# Limits of the liquid–Si–Mg₂Si tie triangle

**Tangent plane.** I fix temperature and pressure, number Al, Si, Mg as 1, 2, 3, and write $x=x_2$, $y=x_3$, $z=1-x-y$. Differentiating $NG(n_2/N,n_3/N)$ gives
$$\mu_1=G-xG_x-yG_y,\qquad \mu_2=\mu_1+G_x,\qquad \mu_3=\mu_1+G_y .$$
The plane $G+(\xi-x)G_x+(\eta-y)G_y$ takes these values at the three corners, so they are its intercepts. Two solution phases with equal $\mu_i$ share this plane. A stoichiometric solid contributes one point of the plane: $\mu_2=G_{\rm Si}$, or $\mu_2+2\mu_3=G_{\rm Mg_2Si}$ per formula unit. One condition leaves a curve of liquids, hence a one-parameter family of tie lines; both together fix the triangle.

**Scaling.** My model liquid has ideal mixing plus $Wxy$, with energies measured from the pure liquids. Let $\Delta_{\rm Si}=-G_{\rm Si}$ and $\Delta_{\rm Mg}=(G_{\rm Si}-G_{\rm Mg_2Si})/2$. Dividing by $RT$ leaves three numbers, $s=\Delta_{\rm Si}/RT$, $m=\Delta_{\rm Mg}/RT$, $w=W/RT$:
$$\ln x+wy(1-x)=-s,\qquad \ln y+wx(1-y)=-m .$$
Exchanging $(x,s)$ with $(y,m)$ changes nothing. Set $x_0=e^{-s}$, $y_0=e^{-m}$.

**Convexity window.** The Hessian determinant of $G/RT$, times $xyz$, is $1-xy(2w+w^2z)$. When the bracket is positive, the worst case at fixed $z$ is $x=y$. There it equals $(1-2z)^2(5-4z)$ at $w=-8$ and $z(1+z-z^2)$ at $w=2$. A positive bracket grows with $|w|$ on either side, so the liquid is strictly convex for $-8<w<2$. Two different tangent planes with equal $\mu_2,\mu_3$ would then put the higher one above $G$ at the lower one's contact. The triangle is therefore unique.

**Small $|w|$.** To first order,
$$x=x_0[1-wy_0(1-x_0)],\qquad y=y_0[1-wx_0(1-y_0)].$$

**Large $s$.** With $X=e^{-s-wy_0}$,
$$x=X\{1+wy_0[1+w(1-y_0)]X\},\qquad y=y_0[1-w(1-y_0)X].$$
I place the crossover where $|w|(1-y_0)X=1$, so $s_\times=\ln[|w|(1-y_0)]-wy_0$. Exchange gives large $m$.

**Small $s$.** Inside the window, $z\to0$ gives $s=-\ln(1-y)-wy^2$ and $m_c=-\ln y-w(1-y)^2$. Eliminating small $y$,
$$m_c=-\ln s-w+(\tfrac12+w)s+\dots$$
Raising $m$ lifts the Al-free liquid relative to the solids, so the triangle needs $m>m_c$. Exchange gives small $m$.

**Large $|w|$.** The stable plane has $\mu_1/RT=\min\,(G/RT+sx+my)/z$. For $w\to+\infty$, $xy\to0$ and the candidates are $\ln(1-x_0)$ and $\ln(1-y_0)$. If $x_0>y_0$, the first wins:
$$y\simeq y_0e^{-wx_0},\qquad x\simeq x_0[1-w(1-x_0)y].$$
For $w<4\ln2-2(s+m)$, the equimolar Si–Mg liquid lies below the solids' plane and no triangle survives.

**Numbers.** At 900 K I assume $\Delta_{\rm Si}=$ 20 kJ/mol, $\Delta_{\rm Mg}=$ 25 kJ/mol and $W=$ −20 kJ/mol. These results belong to the model:

| quantity | value |
|---|---|
| $s,\ m,\ w$ | 2.67, 3.34, −2.67 |
| $x,\ y$, first order in $w$ | 0.0751, 0.0417 |
| $x,\ y$, full equations | 0.0768, 0.0431 |
| $\mu_1$ relative to liquid Al | −0.890 kJ/mol |
| crossover $s_\times$ | 1.04 |
| crossover $m_\times$ | 1.10 |
| threshold $m_c$ at this $s$ | 0.533 |
| no triangle below $w=$ | −9.25 |
| $w=-8$ reached at fixed $W$ | 301 K |

Here $s>s_\times$, $m>m_\times$ and $m>m_c$: the triangle exists, on the dilute side of both crossovers.

The plot below shows the Mg fraction $y$ of the triangle's liquid against $s$, from the full equations and from the large-$s$ form, with $m=$ 3.34 and $w=$ −2.67 held fixed. The two curves merge at large $s$ and are still close at the tabulated $s=$ 2.67. At the crossover $s_\times=$ 1.04 they have clearly separated, and at smaller $s$ the large-$s$ form falls well short of the full result.

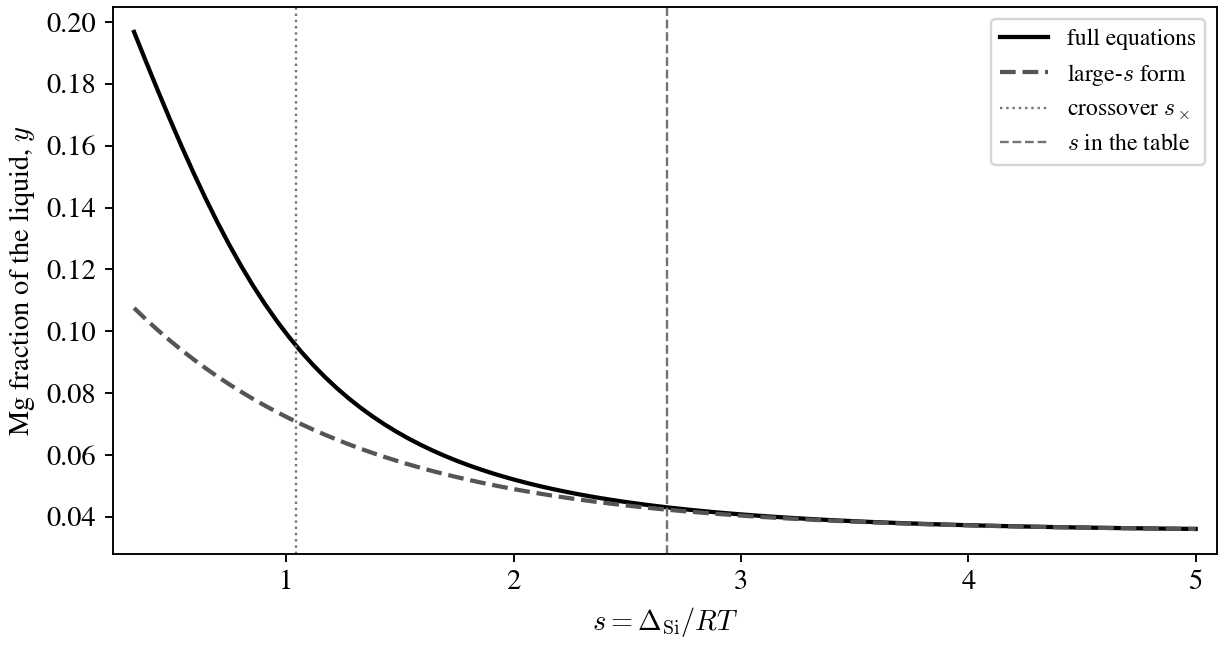

